Residual oxide on Si₃N₄ when the interface reaction takes time

"Oxidation adds K to the squared oxide thickness; removal subtracts r."

The cycle on silicon nitride has two halves. Ozone turns the nitride surface into oxide, which grows from thickness y to X. HF and trimethylaluminium then together remove a fixed thickness r of oxide, or all of it if less than r is present. The premises are a planar film and the same K and r in every cycle. The first half reads X² = y² + K, and a residue that repeats satisfies y = X − r.

"Hence X₀ = (K + r²)/(2r)."

Put y = X − r into the growth law. The X² terms cancel, leaving 2rX = K + r². The residual oxide is y₀ = X₀ − r = (K − r²)/(2r), which is positive for K > r². The subscript 0 marks purely parabolic growth.

"Growth is parabolic."

This is the assumption to examine. Let the oxidant have a constant concentration Cₛ just inside the outer oxide surface and Cᵢ at the nitride. Let D be its diffusion coefficient in the oxide, k the first-order rate constant of the interface reaction (a velocity), and N the number of oxidant particles used per volume of oxide formed. In quasi-steady flow, arrival equals consumption:

D(Cₛ − Cᵢ)/x = kCᵢ, so Cᵢ = Cₛ/(1 + kx/D).

The growth rate is therefore

dx/dt = kCᵢ/N = (DCₛ/N)/(x + ℓ), with ℓ = D/k.

The parabolic law follows when ℓ is set to zero, that is, when the reaction is taken as infinitely fast. On bare nitride that law gives an infinite initial rate, whereas a finite k gives kCₛ/N.

"Integrate over the ozone exposure."

Separating variables over an exposure time t gives

(X + ℓ)² = (y + ℓ)² + K, with K = 2DCₛt/N.

K keeps its meaning, so the two laws are compared at equal D, Cₛ, N and t. The length ℓ acts like a layer of oxide that is present from the start and is never removed.

"What does one cycle change?"

Start both laws from the same residue y₀. Differentiating X = √((y₀ + ℓ)² + K) − ℓ with respect to ℓ at ℓ = 0 gives y₀/X₀ − 1. To first order, one oxidation thus yields less oxide by (1 − q)ℓ, where

q = y₀/X₀ = (K − r²)/(K + r²).

"And what do many cycles change?"

A fraction q of each deficit survives into the next cycle, and a new deficit (1 − q)ℓ joins it. The sum is (1 − q)ℓ(1 + q + q² + …) = ℓ. The first correction to the steady thickness is therefore −ℓ, both before and after removal.

"Are there higher corrections?"

None within this growth law. Inserting y = X − r into the integrated law gives 2r(X + ℓ) = K + r², hence

X = (K + r²)/(2r) − ℓ,
y = (K − r²)/(2r) − ℓ.

A positive residue now requires ℓ < y₀, or K > r² + 2rℓ.

"A perturbation shrinks by the factor q per cycle."

The factor survives the correction. The map from one residue to the next is g(y) = √((y + ℓ)² + K) − ℓ − r, with slope (y + ℓ)/(X + ℓ). At the steady state the numerator is y₀ and the denominator X₀, so the slope is again q.

"The thickness tends to the steady value."

A slope at one point proves local stability; the full statement needs more. For y ≥ 0 the map g increases, and g(y) − y strictly decreases. If ℓ < y₀, the residues therefore move monotonically towards the positive fixed point from either side, without reaching bare nitride. If ℓ ≥ y₀, then g(y) < y for every y > 0, and the residue tends to zero.

"How large is the correction for this nitride cycle?"

Take a model cycle with assumed values K = 1 nm², r = 0.5 nm and ℓ = 0.1 nm. The results belong to this model.

Oxide after ozone: 1.25 nm without the correction, 1.15 nm with it.
Oxide after removal: 0.750 nm without, 0.650 nm with.
First-order deficit from a single cycle: 0.0400 nm.
Multiplier in both cases: q = 0.600.

The correction lowers the residual oxide by 13.3 %. The residue would vanish at ℓ = 0.750 nm, the uncorrected residue itself.

The crossing with the diagonal, where the residue repeats, moves left by ℓ, farther than the curve itself drops at y₀. Plotted is the residue g(y) after one cycle against the residue y before it, for ℓ = 0, 0.1 and 0.4 nm, with K = 1 nm² and r = 0.5 nm held fixed. The small deficit of a single cycle thus builds up to the full ℓ in the steady state.

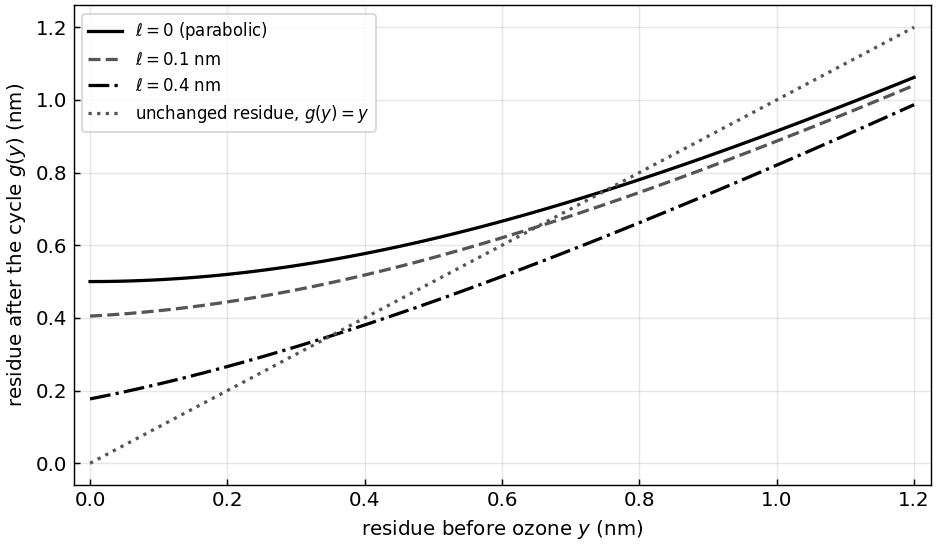

"Does the nitride etch more slowly?"

Not while a positive steady residue remains. Each cycle then grows X − y = r of oxide, whatever ℓ is. If one thickness of nitride yields β thicknesses of oxide, the nitride loss per cycle is r/β under both laws. The slower reaction changes the oxide left on the surface, not the steady etch per cycle.